Dear colleague,

In grazing-incidence small-angle X-ray scattering (GISAXS), the amplitude from a particle on a flat substrate is, to first order in the particle's contrast, a sum of four Born form factors. I derive this distorted-wave Born approximation (DWBA) for you twice, from a Green function and from a growth equation for the reflection matrix. Then I apply it to a model of your SiO₂ line grating and set out what each route assumes.

## Conventions and result

I take a scalar wave with time factor $e^{-i\omega t}$ and vacuum wavenumber $k=2\pi/\lambda$, obeying

$$(\nabla^2+k^2-U)\psi=0,\qquad U=k^2(1-n^2).\tag{1}$$

Position is $\mathbf x=(\boldsymbol\rho,z)$, with $z$ pointing out of the substrate. The substrate fills $z<0$ and has $n^2=1-2\delta+2i\beta$, with $\delta>0$ and $\beta\ge0$, so that $U=u_s=2k^2(\delta-i\beta)$ there. Above it $U=u\,s(\mathbf x)$, where $s$ is 1 inside the particle and 0 outside. The particle lies within $0\le z\le H$. I expand in $u$ while holding $u_s$ fixed. The Born form factor is

$$F(\mathbf q_\parallel,q_z)=\int_0^H\tilde s(\mathbf q_\parallel,z)\,e^{-iq_zz}\,dz,\qquad \tilde s(\mathbf q_\parallel,z)=\int s\,e^{-i\mathbf q_\parallel\cdot\boldsymbol\rho}\,d^2\rho .\tag{2}$$

A wave with lateral wave vector $\mathbf p$ has normal wavenumber $\kappa=\sqrt{k^2-p^2}$ in vacuum and $\bar\kappa=\sqrt{\kappa^2-u_s}$ in the substrate. All such roots have non-negative real and imaginary parts. On the bare substrate, continuity of $\psi$ and $\partial_z\psi$ relates the reflected and transmitted amplitudes by $1+r=t$ and $\kappa(1-r)=\bar\kappa t$. Hence

$$r(\kappa)=\frac{\kappa-\bar\kappa}{\kappa+\bar\kappa}=\frac{u_s}{(\kappa+\bar\kappa)^2}.\tag{3}$$

The incidence and exit angles $\alpha_i$ and $\alpha_f$ are measured from the surface. I write

$$a=-k_{iz}=k\sin\alpha_i,\qquad b=k_{fz}=k\sin\alpha_f,\qquad \mathbf q_\parallel=\mathbf p_f-\mathbf p_i,$$

and $r_i=r(a)$, $r_f=r(b)$. With $k_{iz}$ negative in this convention, the result to be proved is

$$\begin{aligned}F_{\rm eff}={}&F(\mathbf q_\parallel,k_{fz}-k_{iz})+r_i\,F(\mathbf q_\parallel,k_{fz}+k_{iz})\\&+r_f\,F(\mathbf q_\parallel,-k_{fz}-k_{iz})+r_ir_f\,F(\mathbf q_\parallel,-k_{fz}+k_{iz}).\end{aligned}\tag{4}$$

The phases of both $F$ and $r$ refer to the plane $z=0$.

## First route: the Green function of the substrate

Let $U_0(z)$ equal $u_s$ below the surface and zero above it. The bare substrate has the solution $\psi_0=e^{i\mathbf p_i\cdot\boldsymbol\rho}\phi_a(z)$, where

$$\phi_\kappa(z)=\begin{cases}e^{-i\kappa z}+r(\kappa)\,e^{i\kappa z},&z>0,\\ [1+r(\kappa)]\,e^{-i\bar\kappa z},&z<0.\end{cases}$$

Put $\psi=\psi_0+\psi_1+\dots$, with $\psi_1$ proportional to $u$. The terms of (1) linear in $u$ give

$$(\nabla^2+k^2-U_0)\psi_1=u\,s\,\psi_0 .$$

Since $U_0$ does not depend on $\boldsymbol\rho$, a lateral Fourier transform at wave vector $\mathbf p_f$ leaves an ordinary differential equation:

$$(\partial_z^2+b^2-U_0)\,\tilde\psi_1=u\,\tilde s(\mathbf q_\parallel,z)\,\phi_a(z).$$

The scattered wave must travel or decay away from the particle on both sides. The homogeneous solution that does so in the substrate is $\phi_b$, and the one that does so above is $e^{ibz}$. For $z>0$ their Wronskian is

$$\phi_b\,\partial_ze^{ibz}-e^{ibz}\,\partial_z\phi_b=2ib .$$

For a source at $z'>0$ the Green function is therefore

$$g(z,z')=\frac{\phi_b(z_<)\,e^{ibz_>}}{2ib},$$

where $z_<$ and $z_>$ are the lesser and greater of $z$ and $z'$. It is continuous at $z=z'$, and its slope jumps there by 1, as a unit point source requires. Above the particle $z_>=z$, so

$$\tilde\psi_1=\frac{u\,e^{ibz}}{2ib}\int_0^H\tilde s(\mathbf q_\parallel,z')\,\phi_a(z')\,\phi_b(z')\,dz'.\tag{5}$$

Now multiply out the two standing waves:

$$\phi_a\phi_b=e^{-i(b+a)z}+r_i\,e^{-i(b-a)z}+r_f\,e^{-i(a-b)z}+r_ir_f\,e^{i(a+b)z}.$$

By (2), the four terms integrate to form factors at $q_z=b+a$, $b-a$, $a-b$ and $-a-b$. These are the four arguments in (4), so the integral in (5) is $F_{\rm eff}$. You can read the terms as scattering with no reflection, with a reflection before it, with a reflection after it, and with both.

To reach the detector, invert the lateral transform. At large $|\mathbf x|$ and fixed $\alpha_f>0$, stationary phase selects the wave vector pointing at the detector, and $F_{\rm eff}$ comes out of the integral at that value. What remains is Weyl's expansion,

$$\int\frac{d^2p}{(2\pi)^2}\,\frac{e^{i\mathbf p\cdot\boldsymbol\rho+i\kappa z}}{2i\kappa}=-\frac{e^{ik|\mathbf x|}}{4\pi|\mathbf x|}\qquad(z>0).$$

The scattering amplitude is thus $-uF_{\rm eff}/4\pi$, and

$$\frac{d\sigma}{d\Omega}=\frac{|u|^2}{16\pi^2}\,|F_{\rm eff}|^2 .$$

For identical particles on a lattice with cell area $A$ and reciprocal vectors $\mathbf G_m$, the sum over cells multiplies (5) by $(2\pi)^2A^{-1}\sum_m\delta^{(2)}(\mathbf q_\parallel-\mathbf G_m)$. The inverse transform is then a sum of plane waves with amplitudes

$$B_m=\frac{u\,F_{\rm eff}}{2ibA},\qquad \mathbf q_\parallel=\mathbf G_m .\tag{6}$$

## Second route: growing the reflection matrix

This time I start from the lattice and follow its reflection matrix as the particles are built up in height. With $\mathbf G_0=0$, expand

$$\psi=\sum_m\psi_m(z)\,e^{i(\mathbf p_i+\mathbf G_m)\cdot\boldsymbol\rho}$$

and collect the $\psi_m$ in a column $\Psi$. For $z>0$, with primes now denoting $z$ derivatives, (1) becomes

$$\Psi''+K^2\Psi=uS\Psi,\qquad S_{mn}(z)=\frac{\tilde s(\mathbf G_m-\mathbf G_n,z)}{A}.$$

Here $K$ is diagonal and holds the vacuum normal wavenumbers $\kappa_m$ of the orders, with $\kappa_0=a$. Set $E=e^{iKz}$ and define downward and upward amplitudes $c_-(z)$ and $c_+(z)$ by

$$\Psi=E^{-1}c_-+Ec_+,\qquad \Psi'=iK\,(Ec_+-E^{-1}c_-).$$

These two definitions are consistent if $E^{-1}c_-'+Ec_+'=0$. The wave equation adds $iK(Ec_+'-E^{-1}c_-')=uS\Psi$. Solving the pair gives

$$c_+'=E^{-1}M\Psi,\qquad c_-'=-EM\Psi,\qquad M=\frac{u}{2i}K^{-1}S .\tag{7}$$

For solutions with no wave arriving from below, define $R(z)$ by $c_+=Rc_-$. The amplitudes are constant wherever $S=0$, so $R(z)$ is the reflection matrix of the structure cut off at height $z$. Differentiating the definition gives $R'c_-=c_+'-Rc_-'$. Insert (7) and $\Psi=(E^{-1}+ER)c_-$. Since $c_-$ is arbitrary,

$$R'=(E^{-1}+RE)\,M\,(E^{-1}+ER).\tag{8}$$

This Riccati equation contains all orders in $u$. At zero height the structure is the bare substrate, which conserves the lateral wave vector. The initial value $R_0=R(0)$ is therefore diagonal, with entries $r(\kappa_m)$.

Because $M$ is proportional to $u$, the first-order solution follows on replacing $R$ by $R_0$ on the right of (8):

$$R(H)-R_0=\int_0^H\left(E^{-1}ME^{-1}+E^{-1}MER_0+R_0EME^{-1}+R_0EMER_0\right)dz .$$

Take the element that leads from order 0 to order $m$, with $\kappa_m=b$. Diagonal matrices to the right of $M$ supply $e^{\pm iaz}$ and $r_i$. Those to its left supply $e^{\pm ibz}$ and $r_f$. With $M_{m0}=u\,\tilde s(\mathbf G_m,z)/(2ibA)$, the four integrals are form factors (2) at $\mathbf q_\parallel=\mathbf G_m$:

$$[R(H)-R_0]_{m0}=\frac{u}{2ibA}\left[F(b+a)+r_iF(b-a)+r_fF(a-b)+r_ir_fF(-a-b)\right].$$

This reproduces (4) and (6), prefactor included. The bracket depends on one particle and not on $A$. Any lateral wave vector transfer can be made a reciprocal vector of a lattice wide enough to hold the particle, so (4) follows for general $\mathbf q_\parallel$.

## Two limits

**Steep angles.** Define the critical angle by $\sin^2\alpha_c=2\delta$. For $\kappa^2\gg|u_s|$, (3) gives $r\simeq u_s/4\kappa^2$, whose modulus is $\sin^2\alpha_c/(4\sin^2\alpha)$ when $\beta\ll\delta$. For real arguments $|F|$ cannot exceed the particle volume $V$, so

$$|F_{\rm eff}-F(\mathbf q_\parallel,a+b)|\le V\left(|r_i|+|r_f|+|r_ir_f|\right).$$

You recover the Born form factor when both angles are far above $\alpha_c$. The bound is measured against $V$, so it allows a large relative difference near a zero of the Born term.

**Grazing exit.** As $b\to0$, (3) gives $r_f=-1+2b/\sqrt{-u_s}+O(b^2)$. At $r_f=-1$ and $b=0$, the first term of (4) cancels the third and the second cancels the fourth. Expanding $\phi_b$ in (5) gives the remainder,

$$F_{\rm eff}=2b\int_0^H\tilde s\,\phi_a\left(\frac{1}{\sqrt{-u_s}}-iz\right)dz+O(b^2).$$

Thus $F_{\rm eff}$ vanishes as $\alpha_f$, and the cross-section of an island as $\alpha_f^2$.

## Your line grating

Take rectangular lines of width $w$, height $H$ and period $P$, running along $y$, with one line centred on $x=0$. The plane of incidence is parallel to the lines. Order $m$ then has $q_x=2\pi m/P$ and $b=\sqrt{a^2-q_x^2}$. For a cell of length $L$, so that $A=PL$, (2) factorises:

$$F=Lw\,\operatorname{sinc}\!\left(\frac{q_xw}{2}\right)f(q_z),\qquad f(q)=H\operatorname{sinc}\!\left(\frac{qH}{2}\right)e^{-iqH/2},$$

where $\operatorname{sinc}x=\sin x/x$. Equation (6) becomes

$$B_m=\frac{uw}{2ibP}\operatorname{sinc}\!\left(\frac{\pi mw}{P}\right)Z,$$

$$Z=f(b+a)+r_if(b-a)+r_ff(a-b)+r_ir_ff(-a-b).$$

The lateral factor is common to all four terms. The reflections therefore leave the first-order extinctions, at non-zero integer $mw/P$, in place. The ratio of DWBA to Born intensity is $|Z/f(a+b)|^2$, independent of $w$. A propagating order $m\ne0$ carries the fraction $\eta_m=(b/a)|B_m|^2$ of the incident flux through a horizontal plane.

For numbers, take $\lambda$ = 0.1 nm, $\alpha_i$ = 0.0105 rad, $P$ = 100 nm, $w$ = 35 nm and $H$ = 5 nm. I model the lines as etched into a thick oxide, so $u=u_s$, with assumed constants $\delta$ = 3 × 10⁻⁶ and $\beta$ = 2 × 10⁻⁸. The values below belong to this model. They include $\alpha_c$ = 0.00245 rad, $\alpha_i/\alpha_c$ = 4.29 and $|r_i|$ = 0.0140. Orders up to $|m|=10$ propagate.

| $m$ | $\alpha_f/\alpha_c$ | $\lvert r_f\rvert$ | $\lvert f(a+b)\rvert/H$ | DWBA/Born intensity | $\eta_m$ |
|---|---|---|---|---|---|
| 1 | 4.27 | 0.0141 | 0.0453 | 2.62 | 3.49 × 10⁻⁶ |
| 4 | 3.96 | 0.0164 | 0.0103 | 15.4 | 8.15 × 10⁻⁸ |
| 8 | 2.78 | 0.0347 | 0.151 | 0.668 | 1.04 × 10⁻⁷ |
| 10 | 1.31 | 0.217 | 0.388 | 1.60 | 6.47 × 10⁻⁶ |

Order 4 lies near the Born zero at $(a+b)H=2\pi$. There the intensity ratio exceeds ten, although both reflection coefficients are below 1/50 in modulus.

The intensity ratio compares $|Z|^2$ with $|f(a+b)|^2$, which I plot for exit angles above $\alpha_c$ at fixed $\alpha_i$ = 0.0105 rad and $H$ = 5 nm. The DWBA curve neglects absorption, while the points for the four tabulated orders include it. You can see that the reflections move the minimum from the Born zero to a smaller exit angle, away from order 4, which accounts for the large ratio there.

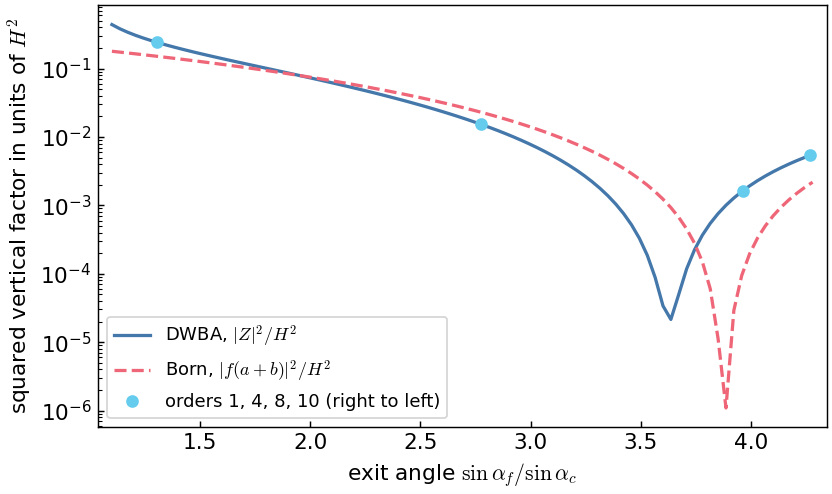

## What each route assumes

**Both routes** assume a coherent, monochromatic, scalar plane wave and a homogeneous, semi-infinite substrate with a sharp, flat surface. The particle lies wholly above that surface, which is why (4) contains reflection coefficients and no transmission coefficients. The substrate is kept to all orders in $u_s$ and the particle to first order in $u$.

**The Green-function route** replaces the field inside the particle by the bare-substrate field $\psi_0$, so its premise is that the particle changes that field little. It needs no periodicity. Its cross-section further assumes a bounded particle and a detector in the far field, while (6) assumes an infinite lattice.

**The growth route** assumes an infinite lattice from the start and needs no far-field limit. It requires that $R(z)$ exist at every height and that no $\kappa_m$ vanish, so it reaches grazing exit as a limit. Its premise is that $R$ stays close to $R_0$ throughout the growth. For your lines, the diagonal of $M$ in (7), acting alone on $c_+$, would multiply order $m$ by $\exp[-iuwH/(2P\kappa_m)]$, and the linearisation treats this exponent as small. In the model its modulus is 0.0314 for order 0 and 0.103 for order 10. The table compares two first-order expressions, and neither contains this factor.

The two routes compute the coefficient of $u$ in the same boundary-value problem. Their agreement therefore checks the four terms and the prefactor, while first order in $u$ remains a premise whenever you fit your data with (4).